# Sheet-charge error of a uniform grid in strong inversion

## Problem

The surface of p-type Ge is in strong inversion. A device simulator stores the electron density at equally spaced nodes and adds the nodal values by the trapezoidal rule to obtain the sheet density.

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Electron density at the surface $n_0$ | 10¹⁸ cm$^{-3}$ |
| Relative static permittivity $\varepsilon_r$ of Ge (compiled value, Ioffe Institute) | 16.2 |
| Node spacing $h$ | 2 nm |
| Permitted relative error $\delta$ of the sheet density | 1 % |

The model has these premises:

- The electrons are in equilibrium and obey classical Boltzmann statistics.
- They supply all the charge in Poisson's equation; the dopant charge is left out.
- Density and field vanish deep in the Ge.
- The nodal densities equal the analytic solution, so the error comes from the summation alone.

**Find**

1. the decay length and the sheet density of the profile;
2. the relative error of the trapezoidal sum on a grid without end;
3. a spacing that keeps this error below $\delta$;
4. the error when the grid stops after 100 intervals, and a number of intervals that keeps the total error within $\delta$.

**Conventions.** The coordinate $x\ge 0$ runs from the surface into the Ge, $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$, and $\psi$ is the electrostatic potential with surface value $\psi_s$. A positive error means that the sum is too large.

## Solution

### 1. Profile and sheet density

Boltzmann statistics and Poisson's equation read

$$n=n_0\,e^{q(\psi-\psi_s)/kT},\qquad \psi''=\frac{qn}{\varepsilon}.$$

The first relation gives $n\psi'=(kT/q)\,n'$. Multiply Poisson's equation by $\psi'$ and integrate from the deep interior, where $\psi'$ and $n$ vanish:

$$\psi'^2=\frac{2kT}{\varepsilon}\,n .$$

Since $\psi''>0$ and $\psi'\to0$ at depth, $\psi'$ is negative. Hence

$$\frac{d}{dx}\,n^{-1/2}=-\frac{q\psi'}{2kT}\,n^{-1/2}=\frac{q}{\sqrt{2\varepsilon kT}} .$$

The right side is constant, so integration from the surface gives

$$n(x)=\frac{n_0}{(1+x/l)^2},\qquad l^2=\frac{2\varepsilon kT}{q^2n_0},\qquad N=\int_0^\infty n\,dx=n_0l .$$

For the numbers, write $l^2=2\varepsilon\,(kT/q)/(qn_0)$ with

- $\varepsilon$ = 1.43 × 10⁻¹² C/(V cm),
- $kT/q$ = 0.0259 V,
- $qn_0$ = 0.160 C/cm$^3$.

The units combine to [C/(V cm)] · V / [C/cm$^3$] = cm$^2$, and the results are

- $l$ = 6.80 nm,
- $N$ = 6.80 × 10¹¹ cm$^{-2}$,
- $qN$ = 1.09 × 10⁻⁷ C/cm$^2$, the magnitude of the sheet charge.

Gauss's law confirms the last value: the surface field has magnitude $2kT/(ql)$, and $\varepsilon$ times this field equals $qn_0l$.

### 2. Error of the trapezoidal sum

With nodes at $x_k=kh$ and $r=h/l$, the sum is

$$N_h=h\left[\frac{n_0}{2}+\sum_{k=1}^{\infty}\frac{n_0}{(1+kr)^2}\right].$$

Write each density as a superposition of exponentials,

$$\frac{1}{(1+kr)^2}=\int_0^\infty t\,e^{-t}\,e^{-krt}\,dt .$$

All terms are positive, so sum and integral may be exchanged. The geometric series gives

$$\frac12+\sum_{k=1}^\infty e^{-krt}=\frac12\coth\frac{rt}{2}.$$

Division by $N=n_0l$ and subtraction of $1=\int_0^\infty e^{-t}dt$ leave the relative error

$$E(r)=\frac{N_h-N}{N}=\int_0^\infty e^{-t}\left[\frac{rt}{2}\coth\frac{rt}{2}-1\right]dt .$$

The partial-fraction expansion of the hyperbolic cotangent is

$$y\coth y-1=2\sum_{k=1}^\infty\frac{y^2}{y^2+k^2\pi^2}.$$

Each term is positive and grows with $y>0$, so $E$ is positive and grows with $r$. Each term also lies between $y^2/(k\pi)^2-y^4/(k\pi)^4$ and $y^2/(k\pi)^2$. With $\sum k^{-2}=\pi^2/6$ and $\sum k^{-4}=\pi^4/90$,

$$\frac{y^2}{3}-\frac{y^4}{45}<y\coth y-1<\frac{y^2}{3}.$$

Set $y=rt/2$ and use $\int_0^\infty t^2e^{-t}dt=2$ and $\int_0^\infty t^4e^{-t}dt=24$:

$$\boxed{\;\frac{h^2}{6l^2}-\frac{h^4}{30\,l^4}<E<\frac{h^2}{6l^2}\;}$$

The sum overestimates the sheet density, by $h^2/(6l^2)$ to leading order in $h/l$.

Here $r$ = (2 nm)/(6.80 nm) = 0.294, and

| Quantity | Value |
|---|---|
| Lower bound | 1.415 % |
| $E$ from the integral | 1.417 % |
| Upper bound $h^2/(6l^2)$ | 1.440 % |

The grid therefore counts 9.64 × 10⁹ cm$^{-2}$ too many electrons.

### 3. Spacing for the permitted error

The upper bound equals $\delta$ at

$$h_\delta=l\sqrt{6\delta}.$$

This gives $h_\delta$ = 1.67 nm. Since $E$ lies below its upper bound, this spacing meets the requirement; the integral gives $E$ = 0.988 % there.

### 4. Grid of finite depth

Let the last node lie at $D=Mh$, with $M$ = 100 and thus $D$ = 200 nm. The missing part of the profile has the same form as the whole. Measured from $D$, its starting density is $n_0/(1+D/l)^2$ and its decay length is $l+D$. It holds the fraction

$$a=\frac{l}{l+D}$$

of the electrons, and its own trapezoidal sum has the relative error $E(ar)$, because $h/(l+D)=ar$. Subtract this sum from that of the endless grid. The half weights at $D$ then match those of a finite trapezoidal sum, and the total relative error is

$$E_D=E(r)-a\,[1+E(ar)].$$

The missing fraction is $a$ = 3.29 %, and $E_D$ = −1.87 %. The negative sign shows that the lost tail outweighs the overestimate from the spacing. Refinement at fixed $D$ does not cure this: as $h\to0$, both $E$ terms vanish and $E_D\to-a$, which here is larger in magnitude than the error at the given spacing.

To satisfy the tolerance, require $E(r)<\delta$ and $a\le\delta$. Since $E$ grows with its argument and $0<a<1$, we have $E(r)>aE(ar)$. Therefore

$$-\delta\le-a<E_D<E(r)<\delta .$$

The condition $a\le\delta$ means

$$D\ge l\left(\frac1\delta-1\right),$$

so a depth of 674 nm suffices. With spacing $h_\delta$, the number of intervals must satisfy

$$M\ge\frac{1/\delta-1}{\sqrt{6\delta}} .$$

The decay length has cancelled, so this count depends on the tolerance alone. Rounded up to a whole number, it is 405 intervals.

Which grid depths keep the total error within the tolerance at a given spacing? The plot shows $E_D$ against $D$ for $h$ = 2 nm, for $h_\delta$ = 1.67 nm and in the limit $h\to0$, with $l$ = 6.80 nm and $\delta$ = 1 % held fixed. From the marked depth of 674 nm onward the curve for $h_\delta$ stays within $\pm\delta$, whereas the curve for 2 nm meets the tolerance only over a limited range of depths, where the lost tail offsets part of the overestimate, and then rises above $+\delta$.

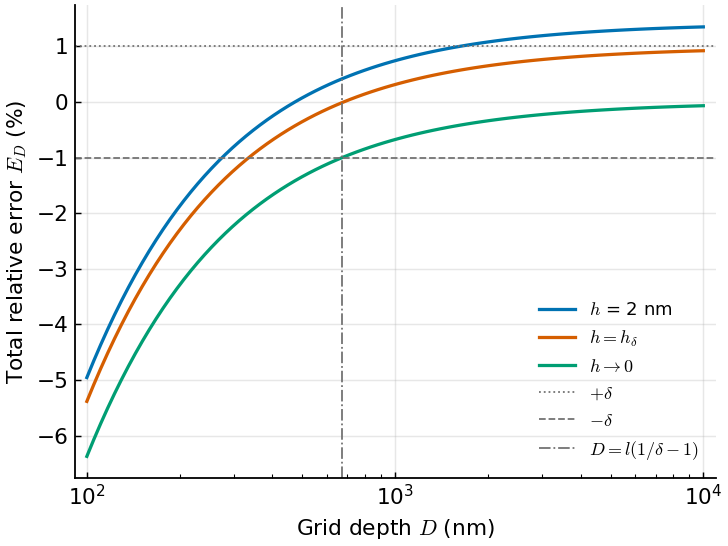

## Answers

1. $l$ = 6.80 nm and $N$ = 6.80 × 10¹¹ cm$^{-2}$.
2. The endless grid overestimates $N$ by 1.42 %.
3. A spacing of 1.67 nm keeps this error below 1 %.
4. Stopping at 200 nm changes the error to −1.87 %. With the spacing from part 3, 405 intervals keep the total error within 1 %.